Many expect that an atom whose energy falls in proportion to the field must own a permanent dipole. Test this on a model atom with one electron and two close levels, $s_{1/2}$ and, just above it, $p_{1/2}$. More distant levels are left out, and the atom obeys both parity and time reversal. The solid curves follow its lower state for two gaps; the dashed lines show a hypothetical fixed dipole.

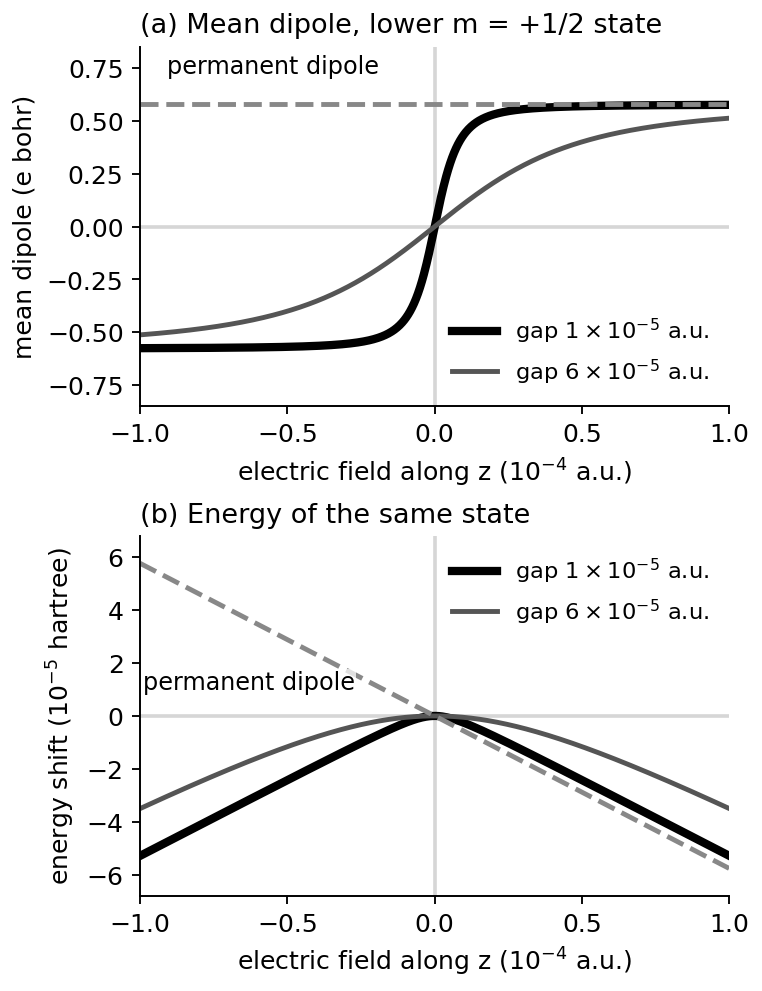

**1. What dipole does the right arm of the thick curve in (b) suggest?**

Between fields of 0.5 and 1.0 the energy drops from about −2.4 to −5.3. The dipole is minus the slope: $2.9\times10^{-5}/(0.5\times10^{-4})\approx0.58$ e bohr, which is the dashed level in (a).

**2. Is that dipole permanent?**

Reverse the field, keeping $m=+1/2$. The dashed energy rises, but both solid curves fall again, so their dipole has turned with the field. What counts as permanent is what remains without a field: read the height at which the solid curves in (a) meet the vertical line. Parity demands exactly that height.

**3. Why does the thick curve in (b) end up parallel to the dashed line, but above it?**

A large dipole needs a nearly equal mixture of $s$ and $p$. Putting half the weight into the upper level costs half the gap; compare this with the offset at the right edge. For the thin curve the offset should settle at 3, yet at the edge it is only about 2.3. Panel (a) shows why: its mixture is not yet equal.

**4. If the gap shrinks to zero, does the atom gain a permanent dipole after all?**

No. The rise in (a) sharpens into a step, and the shift becomes linear even in the weakest field. But two mixtures with opposite dipoles now share the same energy at zero field, and parity turns one into the other. So in a free atom, a linear shift reveals broken parity and time reversal only once a nearby level of opposite parity has been ruled out.